Dear colleague,

In a coherent crystal, neighbouring layers of different composition share one continuous lattice, although each would have its own lattice parameter if it were free. The resulting elastic energy depends on the direction of the composition wave and shifts the limit of stability of the uniform solution. Below I derive both effects and then apply them to 100 modulations in a Cu-Ni-Fe model alloy.

PREMISES AND CONVENTIONS

(a) The crystal is cubic, strains are small, and elasticity is linear. The constants C11, C12 and C44 do not depend on composition. The lattice is mechanically stable: C44 > 0, C11 − C12 > 0 and C11 + 2C12 > 0. Adding twice the second quantity to the third gives 3C11, so C11 > 0 too.

(b) The reference state is the unstressed uniform solution of composition c0. Material of composition c, cut free, would have the same strain along every axis,

   ε0 = η(c − c0),   η = d ln a/dc,

where a is the lattice parameter and η is constant (Vegard's law).

(c) The free energy per unit reference volume is f(c) + κ|∇c|² + w. Here f belongs to the unstressed uniform solution, κ > 0 is the gradient coefficient, and w is the elastic energy density.

(d) The body is a large periodic block under no external load. Its mean composition is c0, and its mean strain is free to adjust.

Components refer to the cube axes, n is a unit vector, and I abbreviate

   B = C11 + 2C12,   b = C12 + C44,   Δ = C11 − C12 − 2C44.

STEP 1. WHICH DISPLACEMENTS OCCUR

The energy w is quadratic in the elastic strain, with constant coefficients. Averaged over the block, products of Fourier components vanish unless their wave vectors are equal or opposite. Two things follow.

First, the mean strain couples to the mean of ε0 alone, and that mean is zero. A nonzero mean strain would cost energy, so the equilibrium mean strain is zero.

Second, a displacement wave is driven by the composition wave of the same wave vector. If c varies only with s = n·r, then the displacement u is also a function of s.

STEP 2. THE ENERGY OF A PLANE WAVE

Write a = du/ds for the vector of displacement gradients (the lattice parameter does not appear again). The total strain is (a_i n_j + a_j n_i)/2. Subtracting the free strain gives the elastic strain

   E_ij = (a_i n_j + a_j n_i)/2 − ε0 δ_ij.

For a cubic crystal

   w = ½C11(E11² + E22² + E33²) + C12(E11E22 + E22E33 + E33E11) + 2C44(E12² + E23² + E31²).

Inserting E_ij and collecting powers of a gives

   w = ½ a·Γa − Bε0 (a·n) + (3/2)Bε0²,   (1)

with the symmetric matrix

   Γ_ii = C44 + (C11 − C44)n_i²,   Γ_ij = b n_i n_j for i ≠ j.

The term ½ a·Γa is the elastic energy of the strain (a_i n_j + a_j n_i)/2. The sum of the squares of its components is (|a|² + (a·n)²)/2, which is positive unless a = 0. In a stable crystal Γ is therefore positive definite and has an inverse.

Setting the derivative of (1) with respect to a to zero gives

   Γa = Bε0 n,   a = Bε0 Γ⁻¹n.   (2)

This is a minimum because Γ is positive definite. The minimum is taken separately at each s, which is allowed if u remains periodic, that is, if a has zero mean. It does, because a is proportional to ε0. Putting (2) into (1) gives

   w = η² Y(n)(c − c0)²,   Y(n) = ½B[3 − B Q(n)],   Q(n) = n·Γ⁻¹n.   (3)

The elastic energy density thus follows the composition profile point by point, and the direction enters through Q alone.

STEP 3. TWO DIRECTIONS

For n along 100, Γn = C11 n, so Q = 1/C11 and

   Y100 = ½B(3 − B/C11) = (C11 + 2C12)(C11 − C12)/C11 = C11 + C12 − 2C12²/C11.   (4)

Equation (2) also gives the strain of the layers along their normal. It is ε0B/C11 = ε0(1 + 2C12/C11), while the total strain in the plane of the layers is zero.

For n along 111, each n_i² is 1/3. Then n is again an eigenvector of Γ, with eigenvalue

   C44 + (C11 − C44)/3 + 2(C12 + C44)/3 = (B + 4C44)/3.

Hence Q = 3/(B + 4C44) and

   Y111 = 6C44(C11 + 2C12)/(C11 + 2C12 + 4C44).   (5)

STEP 4. THE SOFTEST OF ALL DIRECTIONS

Comparing (4) with (5) would not exclude a softer direction elsewhere, so we need Q for general n. Write x_i = n_i², so that x1 + x2 + x3 = 1, and D_i = C44 + Δx_i. Because C11 − C44 = b + Δ, the matrix Γ is the diagonal matrix of the D_i plus b n_i n_j.

Let v = Γ⁻¹n, so that Q = n·v. The equation Γv = n reads

   D_i v_i + bQ n_i = n_i.

If no D_i is zero, divide by D_i, multiply by n_i and sum:

   Q = (1 − bQ)S,   S = x1/D1 + x2/D2 + x3/D3.

Define P = D1D2D3 and N = x1D2D3 + x2D3D1 + x3D1D2, so that S = N/P. Then

   Q(P + bN) = N.

Both sides are continuous in n, so this relation also holds where some D_i passes through zero. By the matrix determinant lemma P + bN is the determinant of Γ, which is positive. Q is positive as well, so N > 0, and for every direction

   1/Q = b + P/N.   (6)

Now let p = x1x2 + x2x3 + x3x1 and q = x1x2x3. Multiplying out, with x1 + x2 + x3 = 1,

   P = C44³ + C44²Δ + C44Δ²p + Δ³q,
   N = C44² + 2C44Δp + 3Δ²q.

Since C11 = b + C44 + Δ, subtracting C11 from (6) leaves

   1/Q − C11 = −ΔT/N,   T = C44(2C44 + Δ)p + Δ(3C44 + 2Δ)q.   (7)

The sign of T decides the matter. From

   p − 9q = x1(x2 − x3)² + x2(x3 − x1)² + x3(x1 − x2)² ≥ 0

we have 0 ≤ q ≤ p/9. At fixed p, T is linear in q, so it is enough to examine the two ends of this interval:

   q = 0:     T = C44(C11 − C12)p,
   q = p/9:   T = (2/9)(C11 − C12 + C44)²p.

Both are positive when p > 0, and therefore T > 0. The case p = 0 means that n lies along a cube axis.

Suppose 2C44 > C11 − C12, so that Δ < 0. Equation (7) then gives 1/Q > C11 for every n off the cube axes. Since Y falls as Q rises, Y(n) > Y100 there. The 100 directions are the softest, and Ymin = Y100.

Suppose instead 2C44 < C11 − C12, so that Δ > 0. All D_i are now positive, and x/(C44 + Δx) is a concave function of x. By Jensen's inequality S is largest when x1 = x2 = x3. Equation (6), with P/N = 1/S, then makes Q largest, and Ymin = Y111.

If 2C44 = C11 − C12, the crystal is elastically isotropic. Then Δ = 0, and (7) gives Q = 1/C11 in every direction. With Young's modulus E = (C11 − C12)(C11 + 2C12)/(C11 + C12) and Poisson's ratio ν = C12/(C11 + C12), equation (4) becomes

   Y = E/(1 − ν).

STEP 5. THE COHERENT SPINODAL

Disturb the uniform solution by c − c0 = A cos(k·r), with k = |k| and n = k/|k|. Expand f to second order about c0. The linear term averages to zero because the mean composition is fixed. The averages of cos² and sin² are both 1/2, so the free energy per unit volume changes by

   δF/V = (A²/4)[f″(c0) + 2κk² + 2η²Y(n)].   (8)

By the argument of Step 1, waves of different wave vector (apart from opposite pairs, which form one real wave) contribute independently to this order. A general small fluctuation is a sum of such waves. The uniform solution is therefore stable against small fluctuations when the bracket is positive for every wave.

Since κ > 0, the bracket is positive for every wave if f″ + 2η²Ymin ≥ 0. If that sum is negative, a sufficiently long wave along the softest direction lowers the free energy. For a large block, the limit of stability is

   f″(c0) + 2η²Ymin = 0.   (9)

This is the coherent spinodal. By (4) and (5) Ymin is positive, so for η ≠ 0 the condition is met at a negative value of f″. The uniform coherent solution thus remains stable for some distance beyond the chemical spinodal f″ = 0.

STEP 6. A Cu-Ni-Fe MODEL WITH 100 MODULATIONS

Let c be the copper fraction of a face-centred cubic alloy whose Ni:Fe ratio is the same everywhere. This leaves one composition variable. For the chemical part I assume a regular solution with ideal mixing entropy,

   f = {kB·T[c ln c + (1 − c) ln(1 − c)] + W c(1 − c)}/Ω + terms linear in c,

where kB is Boltzmann's constant, W is an interaction energy per atom and Ω is the volume per atom. The mixing entropy of Ni with Fe at fixed ratio is proportional to 1 − c and belongs to the linear terms. Two derivatives give

   f″ = [kB·T/(c(1 − c)) − 2W]/Ω.

Replace Ymin in (9) by Y(n) to obtain the temperature at which long waves along a chosen n reach their limit:

   T(n) = 2c0(1 − c0)[W − η²Y(n)Ω]/kB.   (10)

Since f″ rises with T, these waves lower the free energy below T(n) and raise it above.

For the elastic constants I assume the plain mean of the copper and nickel values, and I keep it independent of temperature. The room-temperature values compiled by Blaschke, in GPa, and their means are:

   Cu:     C11 = 168.3, C12 = 121.2, C44 = 75.7
   Ni:     C11 = 248.1, C12 = 154.9, C44 = 124.2
   mean:   C11 = 208.2, C12 = 138.1, C44 = 99.95

For the means, 2C44 = 199.9 GPa exceeds C11 − C12 = 70.15 GPa. By Step 4 the softest direction of the model is 100. Equations (4) and (5) give

   Y100 = 163 GPa,   Y111 = 329 GPa.

The remaining assumed parameters are η = 0.02, Ω = 0.0115 nm³ and W = 0.17 eV, all constant. Take c0 = 0.5.

Without the elastic term, (10) puts the chemical spinodal at 986.4 K. The elastic term lowers the limit by 2c0(1 − c0)η²Y(n)Ω/kB:

   waves along 100:   lowered by 27.2 K, to 959.2 K
   waves along 111:   lowered by 54.7 K, to 931.7 K

The coherent spinodal of the model is therefore at 959.2 K. In the interval of 27.5 K below it, long composition waves along 100 lower the free energy while waves along 111 still raise it.

Step 6 is illustrated here by T(n) from (10) as n turns from 100 through 111 to 011, with the mean elastic constants, c0 = 0.5, η = 0.02, Ω = 0.0115 nm³ and W = 0.17 eV held fixed. The limit is highest along 100, where it is the coherent spinodal, falls to its lowest value on this path at 111, and rises a little towards 011. In all these directions it lies below the chemical spinodal.

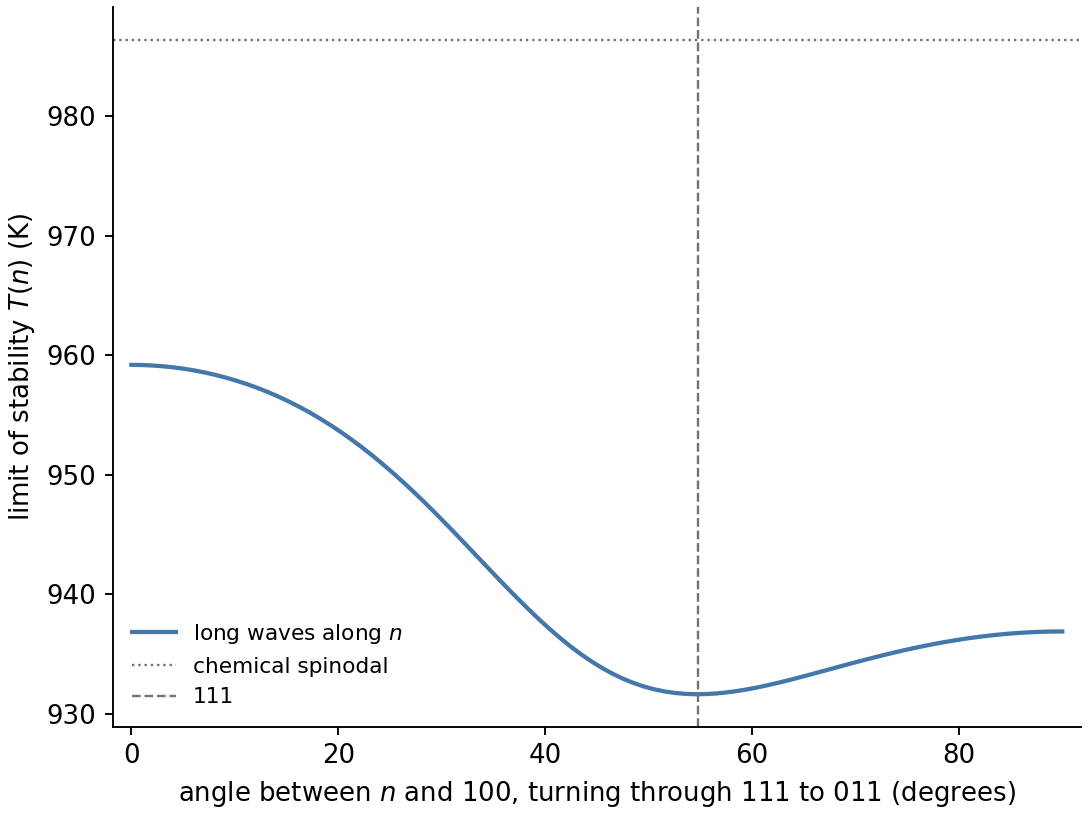

The same model gives the strain of the layers in a 100 modulation. Where the copper fraction exceeds its mean by 0.1, the free strain would be 0.200 % along every axis. Coherency holds the total in-plane strain at zero, and by Step 3 the strain along the layer normal is 0.465 %.